\section*{Periodic density matrix in a field and the susceptibility of a gapped two-band chain}

\subsection*{1. Result and premises}

A uniform field $\mathcal E$ adds the energy $e\mathcal E x$ to an electron. This energy is not lattice periodic, but its commutator with a lattice-periodic density matrix is. The stationary condition therefore has a periodic solution at every order in $\mathcal E$, and the first order gives the electronic susceptibility per spin,
\begin{equation}
\frac{dP}{d\mathcal E}=2e^2\int_{\rm BZ}\frac{dk}{2\pi}\,
\frac{|\langle u_c|i\partial_k u_v\rangle|^2}{E_c-E_v}.
\label{main}
\end{equation}
For a valley with bands $\pm\sqrt{(\hbar vq)^2+(E_g/2)^2}$ and the Hamiltonian of Section 6 it becomes $2e^2\hbar v/(3\pi E_g^2)$.

The premises are:
\begin{enumerate}
\item The electrons are independent and move in one dimension, and the nuclei are fixed. The electron charge is $-e$ with $e>0$, and $\mathcal E$ is the total field that acts on the electrons.
\item The lattice constant is $a$. Each cell at $R=na$ holds two orthonormal orbitals $|R,j\rangle$, and $x$ is diagonal in them with the values $R+\tau_j$.
\item The Hamiltonian $H$ at zero field is lattice periodic and has hopping of finite range. The field does not change the hopping.
\item The bands obey $E_c(k)>E_v(k)$ at every $k$. At zero field the valence band is full and the conduction band is empty.
\end{enumerate}
$P$ is the dipole moment per length. All formulas are per spin until Section 8.

\subsection*{2. The commutator with $x$ is periodic}

Let $T$ translate by one cell, so that $TxT^{-1}=x-a$. If $\rho$ commutes with $T$, then
\begin{equation}
T[x,\rho]T^{-1}=[x-a,\rho]=[x,\rho],
\end{equation}
because the number $a$ commutes with $\rho$. Hence $[x,\rho]$ is lattice periodic.

For a periodic operator $A$ with matrix elements that decay fast enough for the sums to converge, define the $2\times2$ matrix
\begin{equation}
A_{jj'}(k)=\sum_R e^{-ik(R+\tau_j-\tau_{j'})}\langle R,j|A|0,j'\rangle .
\label{bloch}
\end{equation}
With this convention products of operators become products of matrices at the same $k$. The matrix element of $[x,A]$ is $(R+\tau_j-\tau_{j'})\langle R,j|A|0,j'\rangle$. The same factor appears when $i\partial_k$ acts on the exponential in (\ref{bloch}), so
\begin{equation}
[x,A]\;\longrightarrow\; i\partial_kA(k).
\label{xcomm}
\end{equation}
The stationary condition $[H+e\mathcal E x,\rho]=0$ thus reads
\begin{equation}
[H(k),\rho(k)]+ie\mathcal E\,\partial_k\rho(k)=0 .
\label{stat}
\end{equation}

\subsection*{3. Solution order by order}

We look for a formal power series $\rho=\sum_n\mathcal E^n\rho_n$ with $\rho^2=\rho$. Its first term is the valence projector $\rho_0=|u_v\rangle\langle u_v|$, and we write $Q=1-\rho_0=|u_c\rangle\langle u_c|$. For $n\ge1$ define
\begin{equation}
K_n=ie\,\partial_k\rho_{n-1},\qquad S_n=\sum_{m=1}^{n-1}\rho_m\rho_{n-m},
\end{equation}
with $S_1=0$. The two conditions at order $n$ are
\begin{equation}
[H,\rho_n]=-K_n,\qquad \rho_n=\rho_0\rho_n+\rho_n\rho_0+S_n .
\label{orders}
\end{equation}

\textbf{Construction.} The off-diagonal elements follow from the first condition. Between $\langle u_c|$ and $|u_v\rangle$ it gives
\begin{equation}
(E_c-E_v)\langle u_c|\rho_n|u_v\rangle=-\langle u_c|K_n|u_v\rangle ,
\label{offd}
\end{equation}
which can be solved because the gap is nonzero. The other off-diagonal element follows in the same way. The diagonal blocks follow from the second condition:
\begin{equation}
\rho_0\rho_n\rho_0=-\rho_0S_n\rho_0,\qquad Q\rho_nQ=QS_nQ .
\label{diagb}
\end{equation}

\textbf{Consistency.} We still have to show that the remaining blocks of (\ref{orders}) hold. Assume that both conditions hold below order $n$, and let $r=\sum_{m<n}\mathcal E^m\rho_m$. Then $r^2-r=\mathcal E^nS_n+O(\mathcal E^{n+1})$. Since $r$ commutes with $r^2-r$, order $n$ gives $[\rho_0,S_n]=0$. So $S_n$ has no off-diagonal elements, and the off-diagonal part of the second condition holds.

Next let $\mathcal D(A)=[H,A]+ie\mathcal E\partial_kA$. It obeys the product rule, and the assumption gives $\mathcal D(r)=\mathcal E^nK_n$. Applying $\mathcal D$ to $r^2-r$ and collecting order $n$, we find
\begin{equation}
[H,S_n]=K_n\rho_0+\rho_0K_n-K_n .
\end{equation}
Its valence block is $\rho_0[H,S_n]\rho_0=\rho_0K_n\rho_0$, and its conduction block is $Q[H,S_n]Q=-QK_nQ$. Because $H$ commutes with $\rho_0$ and $Q$, inserting (\ref{diagb}) gives $-\rho_0K_n\rho_0$ and $-QK_nQ$ for the diagonal blocks of $[H,\rho_n]$. These are the values that the first condition requires. The induction starts at $n=1$, since $\rho_0^2=\rho_0$ and $[H,\rho_0]=0$.

\textbf{Properties.} The solution is unique, because (\ref{offd}), its partner and (\ref{diagb}) fix every element. The adjoint of a solution satisfies the same equations when the lower orders are Hermitian, so each $\rho_n$ is Hermitian. The gap makes $\rho_0(k)$ smooth, hence all the derivatives needed exist.

For $G=2\pi/a$, definition (\ref{bloch}) gives $H(k+G)=UH(k)U^\dagger$ with the constant matrix $U={\rm diag}(e^{-iG\tau_j})$. The construction carries this relation over to every $\rho_n$. Inverting (\ref{bloch}) then yields a lattice-periodic operator.

The filling is also kept. With $\rho'=d\rho/d\mathcal E$, idempotency gives $\rho'=\rho'\rho+\rho\rho'$. Multiplying by $\rho$ on both sides gives $\rho\rho'\rho=0$, and the trace gives ${\rm tr}\,\rho'=2\,{\rm tr}(\rho\rho'\rho)=0$. There is still one electron per cell and spin.

\subsection*{4. The first-order density matrix}

Write $\Delta(k)=E_c-E_v$ and $X(k)=\langle u_c|i\partial_ku_v\rangle$. From $\partial_k\rho_0=|\partial_ku_v\rangle\langle u_v|+|u_v\rangle\langle\partial_ku_v|$ and $\langle u_c|u_v\rangle=0$ we have
\begin{equation}
\langle u_c|K_1|u_v\rangle=ie\langle u_c|\partial_ku_v\rangle=eX .
\end{equation}
Equation (\ref{offd}) then gives
\begin{equation}
\langle u_c|\rho_1|u_v\rangle=-\frac{eX}{\Delta}.
\label{rho1}
\end{equation}
The diagonal elements vanish because $S_1=0$. A change of the phase of $|u_v\rangle$ by $\theta(k)$ adds to $i\partial_ku_v$ a term along $|u_v\rangle$, which is orthogonal to $|u_c\rangle$. Thus $|X|$ does not depend on the choice of phases.

\subsection*{5. Polarisation from the current}

The trace of $x\rho$ over an infinite periodic chain is not defined. We therefore obtain the change of $P$ from the current that flows while the field is raised, $dP/dt=J$.

The velocity operator is $(i/\hbar)[H,x]$, since $e\mathcal Ex$ commutes with $x$. By (\ref{xcomm}) it becomes $\partial_kH/\hbar$, so
\begin{equation}
J=-\frac e\hbar\int_{\rm BZ}\frac{dk}{2\pi}\,{\rm tr}(\rho\,\partial_kH).
\end{equation}
At zero order the trace is $\partial_kE_v$ by the Hellmann--Feynman theorem, and its integral over the zone vanishes.

At first order let $c(t)$ be the element of $\rho$ between $\langle u_c|$ and $|u_v\rangle$. The equation of motion $i\hbar\dot\rho=[H+e\mathcal Ex,\rho]$ gives
\begin{equation}
i\hbar\dot c=\Delta c+e\mathcal E(t)X .
\label{cdot}
\end{equation}
The diagonal elements of $\partial_k\rho_0$ are zero, so the diagonal elements of $\rho$ do not change at this order. Differentiating $H|u_v\rangle=E_v|u_v\rangle$ and projecting on $\langle u_c|$ gives $\langle u_c|\partial_kH|u_v\rangle=-\Delta\langle u_c|\partial_ku_v\rangle=i\Delta X$. Therefore
\begin{equation}
{\rm tr}(\rho\,\partial_kH)^{(1)}=2\,{\rm Re}(-i\Delta X^*c)=2\hbar\,{\rm Re}(X^*\dot c).
\end{equation}
The last step replaces $\Delta c$ by means of (\ref{cdot}); the field term is imaginary and drops out. The current is now a total time derivative, and integration from $c=0$ gives
\begin{equation}
\delta P(t)=-2e\int_{\rm BZ}\frac{dk}{2\pi}\,{\rm Re}\,[X^*c(t)] .
\label{pol}
\end{equation}

Let the field rise linearly from zero to $\mathcal E$ in the time $\tau$. Solving (\ref{cdot}) and integrating by parts once, we get
\begin{equation}
c(\tau)=-\frac{eX\mathcal E}{\Delta}\left[1-\frac1\tau\int_0^\tau e^{-i\Delta(\tau-t')/\hbar}dt'\right].
\end{equation}
The second term in the bracket has a modulus of at most $2\hbar/(\Delta\tau)$. It vanishes for $\tau\to\infty$, uniformly in $k$ because the gap has a positive minimum. What remains is $\mathcal E$ times (\ref{rho1}). Inserted in (\ref{pol}), it gives (\ref{main}). The integrand is nonnegative, so the electronic response is too.

\subsection*{6. One valley}

Take the Hamiltonian
\begin{equation}
H=\begin{pmatrix}0&f\\ f^*&0\end{pmatrix},\qquad f=|f|e^{i\varphi}.
\label{offH}
\end{equation}
Its energies are $\pm|f|$, with $u_c=(e^{i\varphi},1)/\sqrt2$ and $u_v=(e^{i\varphi},-1)/\sqrt2$. Differentiation gives $X=-\varphi'/2$, and hence
\begin{equation}
|X|^2=\frac{(\varphi')^2}{4},\qquad \Delta=2|f| .
\label{phase}
\end{equation}

A valley is described by $f=E_g/2+i\hbar vq$, where $q$ is measured from the gap minimum and $v>0$. Its bands are $\pm\epsilon$ with $\epsilon=\sqrt{(\hbar vq)^2+(E_g/2)^2}$. The phase is $\varphi=\arctan(2\hbar vq/E_g)$, so $\varphi'=\hbar vE_g/(2\epsilon^2)$. We let $q$ run over the whole real line and put $z=2\hbar vq/E_g$:
\begin{equation}
\frac{dP}{d\mathcal E}=2e^2\int_{-\infty}^{\infty}\frac{dq}{2\pi}\frac{(\hbar v)^2E_g^2}{32\,\epsilon^5}
=\frac{e^2\hbar v}{2\pi E_g^2}\int_{-\infty}^{\infty}\frac{dz}{(1+z^2)^{5/2}} .
\end{equation}
With $z=\tan\theta$ the last integral is $\int_{-\pi/2}^{\pi/2}\cos^3\theta\,d\theta=4/3$. Per spin and valley,
\begin{equation}
\boxed{\frac{dP}{d\mathcal E}=\frac{2e^2\hbar v}{3\pi E_g^2}} .
\label{valley}
\end{equation}

\subsection*{7. The dimerised chain}

Consider a model hydrogen chain with one orbital and one electron per atom. The mean spacing is $b=a/2$, and the bonds have the alternating lengths $b-s$ and $b+s$ with $s>0$. We assume that the hopping amplitude is $-t_0e^{-(\ell-b)/\lambda}$ for a bond of length $\ell$. With $\eta=s/\lambda$ the two amplitudes are $-t_0e^{\eta}$ and $-t_0e^{-\eta}$. Definition (\ref{bloch}) gives the form (\ref{offH}) with
\begin{equation}
f=-t_0\left[e^{\eta+ik(b-s)}+e^{-\eta-ik(b+s)}\right]=-2t_0e^{-iks}\cosh(\eta+ikb).
\end{equation}
Put $k=\pi/a+q$ and $y=qb$. Then $\cosh(\eta+ikb)=i\sinh(\eta+iy)$, and
\begin{equation}
|f|=2t_0W,\quad W=\sqrt{\sinh^2\eta+\sin^2y},\quad
\varphi'=b\,g,\quad g=\frac{\sinh\eta\cosh\eta}{W^2}-\frac sb .
\end{equation}
The gap has one minimum in the zone, at $q=0$, so there is one valley. Expansion of $|f|^2$ to order $q^2$ identifies
\begin{equation}
E_g=4t_0\sinh\eta,\qquad \hbar v=a\,t_0 .
\label{map}
\end{equation}
Equations (\ref{main}) and (\ref{phase}) give for the full band
\begin{equation}
\frac{dP}{d\mathcal E}=\frac{e^2a}{32\pi t_0}\int_{-\pi/2}^{\pi/2}\frac{g^2}{W}\,dy ,
\label{lattice}
\end{equation}
while (\ref{valley}) with (\ref{map}) gives $e^2a/(24\pi t_0\sinh^2\eta)$.

The two agree in the limit $\eta\to0$ at fixed $a$, $t_0$ and $\lambda$. To see this, multiply the integral in (\ref{lattice}) by $\sigma^2$ with $\sigma=\sinh\eta$. Where $|\sin y|>1/2$, the integrand is bounded, so this part vanishes in the limit. In the rest put $\sin y=\sigma z$:
\begin{equation}
\int_{-1/(2\sigma)}^{1/(2\sigma)}
\frac{[\cosh\eta/(1+z^2)-\sigma s/b]^2}{\sqrt{1+z^2}\,\sqrt{1-\sigma^2z^2}}\,dz .
\end{equation}
Here $\sqrt{1-\sigma^2z^2}\ge\sqrt3/2$. The cross term is bounded by a constant times $\sigma s/b$, and the last square by a constant times $(\sigma s/b)^2\,{\rm arsinh}(1/(2\sigma))$; both vanish. The first square tends to $\int dz\,(1+z^2)^{-5/2}=4/3$ by dominated convergence. The ratio of (\ref{lattice}) to the valley result therefore tends to 1.

\subsection*{8. Numerical illustration}

For the model hydrogen chain we assume $b=1.0$ \AA, $t_0=6$ eV and $\lambda=0.5$ \AA. Equation (\ref{map}) gives $\hbar v=12.0$ eV\,\AA, whatever the displacement $s$. We tune the bond alternation through three values of $s$ and count both spins. The table lists $\alpha_L=(dP/d\mathcal E)/(4\pi\varepsilon_0)$, the polarisability volume per length, from the valley formula (\ref{valley}) and from the full band (\ref{lattice}).

\begin{center}
\begin{tabular}{cccc}
$s$ (\AA) & $E_g$ (eV) & $\alpha_L$, valley (\AA$^2$) & $\alpha_L$, full band (\AA$^2$)\\ \hline
0.025 & 1.20 & 50.9 & 50.9\\
0.05 & 2.40 & 12.7 & 12.7\\
0.1 & 4.83 & 3.14 & 3.11
\end{tabular}
\end{center}

In each row the two results differ by less than 2 percent. Since $\hbar v$ stays fixed, the valley result varies as $E_g^{-2}$: a weaker bond alternation closes the gap and raises the susceptibility. For $s=0.05$ \AA\ the full-band polarisability volume of one two-atom cell, $a\,\alpha_L$, is 25.3 \AA$^3$ in this model.

How far can the bond alternation grow before the valley formula fails? The figure shows the ratio of the full-band $\alpha_L$ to the valley result against $s$, with $b=1.0$ \AA, $t_0=6$ eV and $\lambda=0.5$ \AA\ held fixed. The ratio stays close to 1 over the range of the table and falls increasingly below it at larger $s$, where the valley formula overestimates the response.

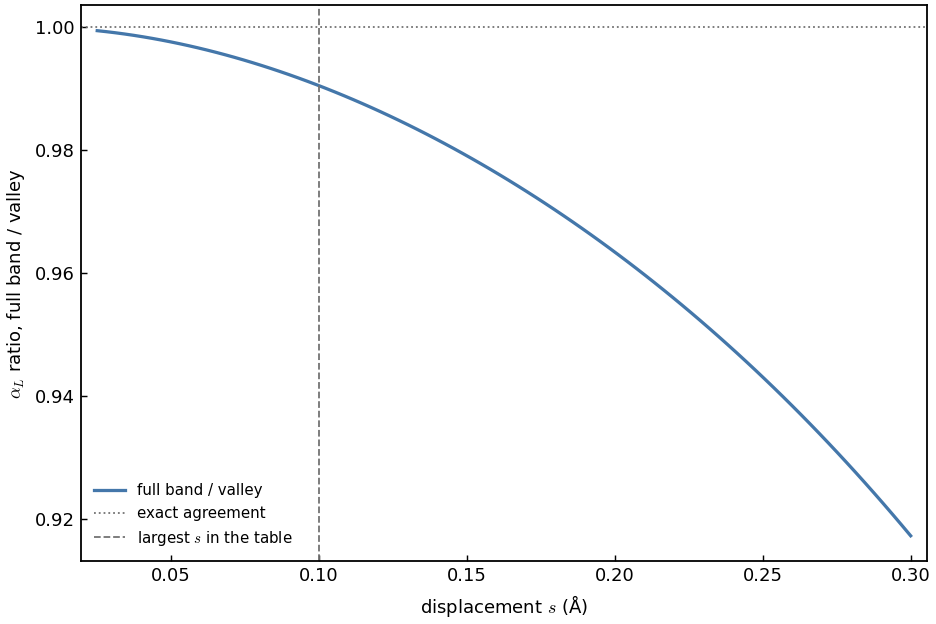

